# The reduced coupling constant and isotopologue scaling

**Student:** Isotopes have the same nuclear charge. Why should exchanging one for another change a spin–spin coupling constant at all?

**Lecturer:** Because $J$ is defined with spins, whereas the electrons respond to magnetic moments. We use SI units and dimensionless spin operators. The isotropic coupling of nuclei A and B, with $J$ in hertz, is defined by

$$H_J=hJ\,\mathbf I_A\cdot\mathbf I_B. \tag{1}$$

Nucleus $N$ has the magnetic moment

$$\boldsymbol\mu_N=\gamma_N\hbar\,\mathbf I_N, \tag{2}$$

where the gyromagnetic ratio $\gamma_N$ carries a sign and is measured in rad s⁻¹ T⁻¹. We take four premises.

1. The electrons are nonrelativistic particles with spin, moving among nuclei held at fixed positions: the Born–Oppenheimer limit at fixed geometry.
2. Each nucleus is a point charge and a point magnetic dipole.
3. The electronic ground state is nondegenerate, and the moments are perturbations, kept to the order bilinear in $\boldsymbol\mu_A$ and $\boldsymbol\mu_B$.
4. The molecule takes all orientations with equal weight, while the spins are referred to laboratory axes.

## What the electrons contribute

**Student:** None of those says that the electronic part is independent of the isotope. Show me.

**Lecturer:** Let $\mathbf r_{iN}$ be the vector from nucleus $N$ to electron $i$. The two dipoles give that electron the vector potential

$$\mathbf A_i=\frac{\mu_0}{4\pi}\sum_{N=A,B}\frac{\boldsymbol\mu_N\times\mathbf r_{iN}}{r_{iN}^3}.$$

With electron charge $-e$, spin $\mathbf s_i$, a positive $g_e$ and total Coulomb energy $U$, the electronic Hamiltonian is

$$H=\sum_i\left[\frac{(\mathbf p_i+e\mathbf A_i)^2}{2m_e}+g_e\mu_{\mathrm B}\,\mathbf s_i\cdot(\nabla_i\times\mathbf A_i)\right]+U,$$

where $\mu_{\mathrm B}$ is the Bohr magneton. Since $\mathbf A_i$ is linear in the moments, expanding the square sorts $H$ by their powers:

$$H=H_0+\boldsymbol\mu_A\cdot\mathbf b_A+\boldsymbol\mu_B\cdot\mathbf b_B+\sum_{\alpha\beta}\mu_{A\alpha}D_{\alpha\beta}\,\mu_{B\beta}+\dots \tag{3}$$

Here $H_0$ is the Hamiltonian without moments. The Hermitian operator $\mathbf b_N$ collects the coefficients of $\boldsymbol\mu_N$ from the terms linear in $\mathbf A_i$ and from the spin term. The dots stand for terms quadratic in a single moment, which contribute nothing at the bilinear order.

The operator $D_{\alpha\beta}$ comes from the cross term in $e^2\mathbf A_i^2/2m_e$. The identity $(\mathbf u\times\mathbf r)\cdot(\mathbf v\times\mathbf r')=(\mathbf u\cdot\mathbf v)(\mathbf r\cdot\mathbf r')-(\mathbf u\cdot\mathbf r')(\mathbf r\cdot\mathbf v)$ gives

$$D_{\alpha\beta}=\frac{e^2}{m_e}\left(\frac{\mu_0}{4\pi}\right)^2\sum_i\frac{(\mathbf r_{iA}\cdot\mathbf r_{iB})\,\delta_{\alpha\beta}-r_{iB,\alpha}\,r_{iA,\beta}}{r_{iA}^3\,r_{iB}^3}.$$

Now apply perturbation theory with the eigenstates $|n\rangle$ and energies $E_n$ of $H_0$. A bilinear energy arises from $D$ in first order, and from one factor $\mathbf b_A$ with one factor $\mathbf b_B$ in second order. It equals $\sum_{\alpha\beta}\mu_{A\alpha}K_{\alpha\beta}\,\mu_{B\beta}$, with

$$K_{\alpha\beta}=\langle0|D_{\alpha\beta}|0\rangle-2\,\mathrm{Re}\sum_{n\ne0}\frac{\langle0|b_{A\alpha}|n\rangle\langle n|b_{B\beta}|0\rangle}{E_n-E_0}. \tag{4}$$

The sum includes the continuum.

**Student:** You pulled the moments out as if they were numbers. They are operators.

**Lecturer:** They belong to different nuclei, so they commute. The two orderings in second order, A then B and B then A, therefore share the factor $\mu_{A\alpha}\mu_{B\beta}$. Their electronic factors are complex conjugates, and the sum is the $2\,\mathrm{Re}$ in (4).

Now inspect (4). The operators $H_0$, $\mathbf b_N$ and $D$ are built from electronic variables, nuclear charges and nuclear positions. They contain no nuclear mass, spin or gyromagnetic ratio. At a given geometry, $K_{\alpha\beta}$ is therefore the same for all isotopologues.

## From the tensor to the scaling law

**Student:** But (4) is a tensor and (1) has a scalar. You also left out the direct interaction between the two dipoles.

**Lecturer:** Premise 4 settles both points. A tensor averaged over all orientations is unchanged by any rotation, so it is a multiple of the unit tensor. Rotations preserve the trace, which fixes that multiple as

$$K=\tfrac13\sum_\alpha K_{\alpha\alpha}.$$

The direct dipolar tensor is proportional to $\delta_{\alpha\beta}-3n_\alpha n_\beta$, with $\mathbf n$ the unit vector from A to B. Its trace is $3-3=0$, so its average vanishes. What remains is

$$H_J=K\,\boldsymbol\mu_A\cdot\boldsymbol\mu_B=K\hbar^2\gamma_A\gamma_B\,\mathbf I_A\cdot\mathbf I_B, \tag{5}$$

where the second form uses (2). Comparison with (1) gives $hJ=\hbar^2\gamma_A\gamma_BK$. With $\hbar=h/2\pi$,

$$\boxed{K=\frac{4\pi^2J}{h\,\gamma_A\gamma_B}} \tag{6}$$

This is the **reduced coupling constant**. It is an energy divided by two magnetic moments, so its unit is T² J⁻¹, or equivalently N A⁻² m⁻³.

Replace A by another magnetic isotope A′ and keep the geometry. Then $K$ and $\gamma_B$ are unchanged, and for nonzero $K$ they cancel in the ratio:

$$\boxed{\frac{J(A'B)}{J(AB)}=\frac{\gamma_{A'}}{\gamma_A}} \tag{7}$$

**Student:** What if A′ has a different spin quantum number? Surely that belongs in the ratio.

**Lecturer:** The same operator $\mathbf I_A\cdot\mathbf I_B$ stands in (1) and (5), and we equated its coefficients. The spin quantum number affects the eigenvalues of that operator and leaves the coefficient alone. The sign of $\gamma$ does enter: if $\gamma_{A'}$ and $\gamma_A$ have opposite signs, $J$ changes sign while $K$ stays the same.

## Letting the nuclei move

**Student:** I still distrust the fixed geometry. Nuclei have zero-point motion, and that depends on their masses.

**Lecturer:** Then we relax that part of premise 1. Take a diatomic molecule with reduced mass $m$, and let $x$ be the displacement of the bond length from equilibrium. We keep a single Born–Oppenheimer potential for all isotopologues, omit the centrifugal term, and take the vibrational ground state. Both the potential and the coupling are taken to be smooth:

$$V(x)=\tfrac12kx^2+\tfrac16fx^3+\dots,\qquad K(x)=K_e+K_1x+\tfrac12K_2x^2+\dots$$

Here $k>0$ and $K_e\ne0$, and none of the coefficients depends on the isotope. To first order in the coupling, (5) is averaged over the vibrational state, so (6) holds with $\langle K\rangle$ in place of $K$.

The harmonic ground state has a probability density proportional to $\exp(-\sqrt{km}\,x^2/\hbar)$, which gives

$$\langle x^2\rangle=\frac{\hbar}{2\sqrt{km}}.$$

Its width scales as $m^{-1/4}$, and so does the size of the cubic term relative to the harmonic one. An odd moment vanishes for the Gaussian and needs one factor of the cubic term. Hence $\langle x\rangle$ and $\langle x^2\rangle$ are of order $m^{-1/2}$, while $\langle x^3\rangle$ and $\langle x^4\rangle$ begin at order $m^{-1}$. We keep order $m^{-1/2}$.

**Student:** Then you need the anharmonic wavefunction to find $\langle x\rangle$.

**Lecturer:** We can avoid it. In a stationary state the commutator of the vibrational Hamiltonian with the momentum has zero mean, so $\langle dV/dx\rangle=0$. To our order this reads $k\langle x\rangle+\tfrac12f\langle x^2\rangle=0$, or

$$\langle x\rangle=-\frac{f}{2k}\langle x^2\rangle.$$

Inserting both moments into the series for $K(x)$ gives

$$\langle K\rangle=K_e\,[1+\delta(m)],\qquad \delta(m)=\frac{\hbar}{4\sqrt{km}}\left(\frac{K_2}{K_e}-\frac fk\,\frac{K_1}{K_e}\right). \tag{8}$$

The function $K(x)$ is common to the isotopologues, but each averages it over a different distribution.

**Student:** So (7) leaves a residual.

**Lecturer:** Yes. It is the **primary isotope effect**, where "primary" means that the replaced nucleus is one of the coupled pair. Let A be the heavier isotope and A′ the lighter. Write the scaled coupling as $J_{\mathrm{sc}}=(\gamma_{A'}/\gamma_A)\,J(AB)$, and adopt the sign convention heavy minus light:

$$\Delta_p=J_{\mathrm{sc}}-J(A'B)=\frac{h\gamma_{A'}\gamma_B}{4\pi^2}\left(\langle K\rangle_{AB}-\langle K\rangle_{A'B}\right). \tag{9}$$

The second form follows from (6) applied to each molecule. Dividing by $J_{\mathrm{sc}}$ gives $1-\langle K\rangle_{A'B}/\langle K\rangle_{AB}$. We insert (8) and expand to first order in $\delta$:

$$\Delta_p=J_{\mathrm{sc}}\,[\delta(m_{AB})-\delta(m_{A'B})]. \tag{10}$$

This vanishes if $K$ is independent of the bond length, and we then recover (7).

**Student:** Why scale from HD to H₂ at all? Why not read the coupling from a splitting in the H₂ spectrum?

**Lecturer:** Take two nuclei with the same Larmor frequency $\omega$ and total spin $\mathbf F=\mathbf I_A+\mathbf I_B$. Their isotropic spin Hamiltonian is

$$H_s=-\hbar\omega F_z+hJ\,\mathbf I_A\cdot\mathbf I_B.$$

The product $\mathbf I_A\cdot\mathbf I_B=\tfrac12(\mathbf F^2-\mathbf I_A^2-\mathbf I_B^2)$ commutes with every component of $\mathbf F$. For $F_+=F_x+iF_y$ we therefore have $[H_s,F_+]=-\hbar\omega F_+$. The transverse magnetization precesses at the single frequency $\omega$, whatever $J$ is, so there is no splitting to read. In HD the two Larmor frequencies differ, and the Zeeman term no longer commutes with the coupling.

## Numerical illustration

**Student:** Then put numbers to it, including the residual.

**Lecturer:** Consider a model of HD and H₂, with A = D and A′ = B = H. We take $J(\mathrm{HD})$ = 43 Hz as given and positive. Write $\gamma=g\mu_{\mathrm N}/\hbar$, with $\mu_{\mathrm N}$ the nuclear magneton, and assume the round values $g_{\mathrm H}$ = 5.6 and $g_{\mathrm D}$ = 0.86. Then $\gamma_{\mathrm H}$ = 2.68 × 10⁸ rad s⁻¹ T⁻¹ and $\gamma_{\mathrm D}$ = 4.12 × 10⁷ rad s⁻¹ T⁻¹.

Equation (6) gives a reduced coupling constant of 2.32 × 10²⁰ T² J⁻¹. The ratio $\gamma_{\mathrm H}/\gamma_{\mathrm D}$ is 6.51, so (7) gives H₂ the coupling

$J_{\mathrm{sc}}$ = 280 Hz.

For the residual, take the masses as 1 amu for H and 2 amu for D. Assume the model parameters $k$ = 600 N/m, $f/k$ = −6 Å⁻¹, $K_1/K_e$ = 1.5 Å⁻¹ and $K_2/K_e$ = 4 Å⁻². The vibrational averages are then:

| Model molecule | $m$ (amu) | $\langle x^2\rangle$ (pm²) | $\langle x\rangle$ (pm) | $\delta$ (%) |
|---|---|---|---|---|
| HD | 0.667 | 64.7 | 1.94 | 4.21 |
| H₂ | 0.500 | 74.7 | 2.24 | 4.86 |

The lighter molecule has the larger $\langle K\rangle$, so the primary isotope effect is negative: (10) gives $\Delta_p$ = −1.8 Hz, whose magnitude is 0.65 % of the scaled value. The model's H₂ coupling is thus 280 Hz from the gyromagnetic ratios alone, and $J_{\mathrm{sc}}-\Delta_p$ = 282 Hz with zero-point motion included.

The plot below shows $\delta(m)$ from (8) and its two terms against the reduced mass, with $k$, $f/k$, $K_1/K_e$ and $K_2/K_e$ held at the model values. Both terms fall as $m^{-1/2}$, and the $K_1$ term, which comes from the anharmonic lengthening of the bond, supplies 69 % of the total at every mass. Only the drop from 4.86 % at H₂ to 4.21 % at HD enters (10), so the primary isotope effect is much smaller than the vibrational correction to the H₂ coupling itself.

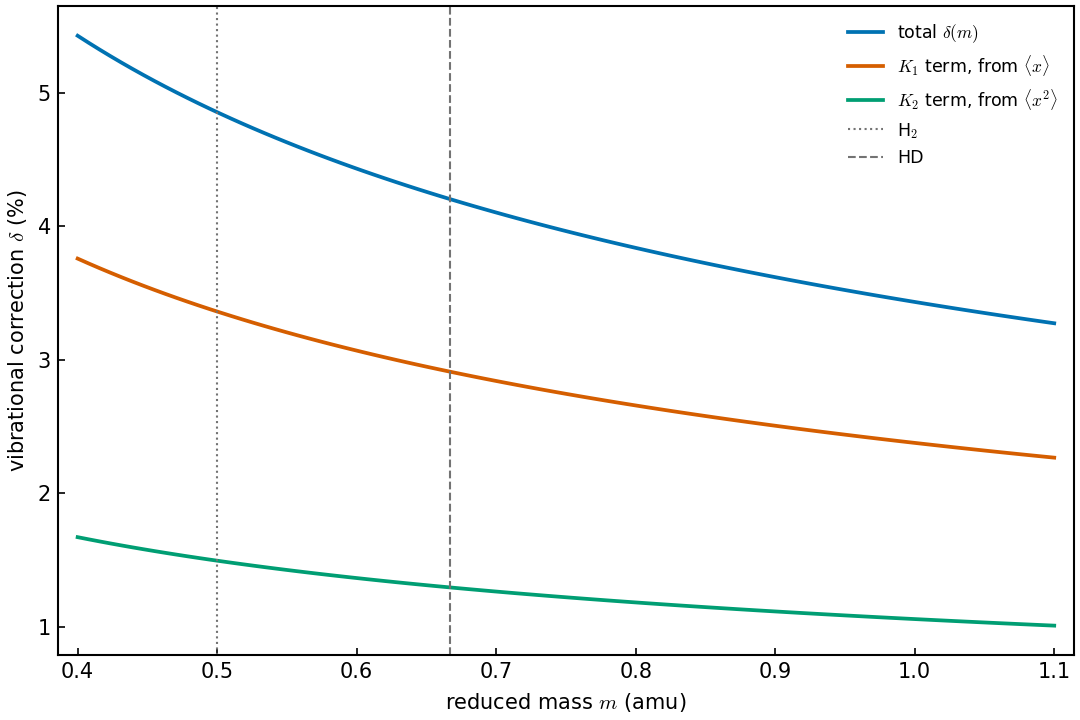

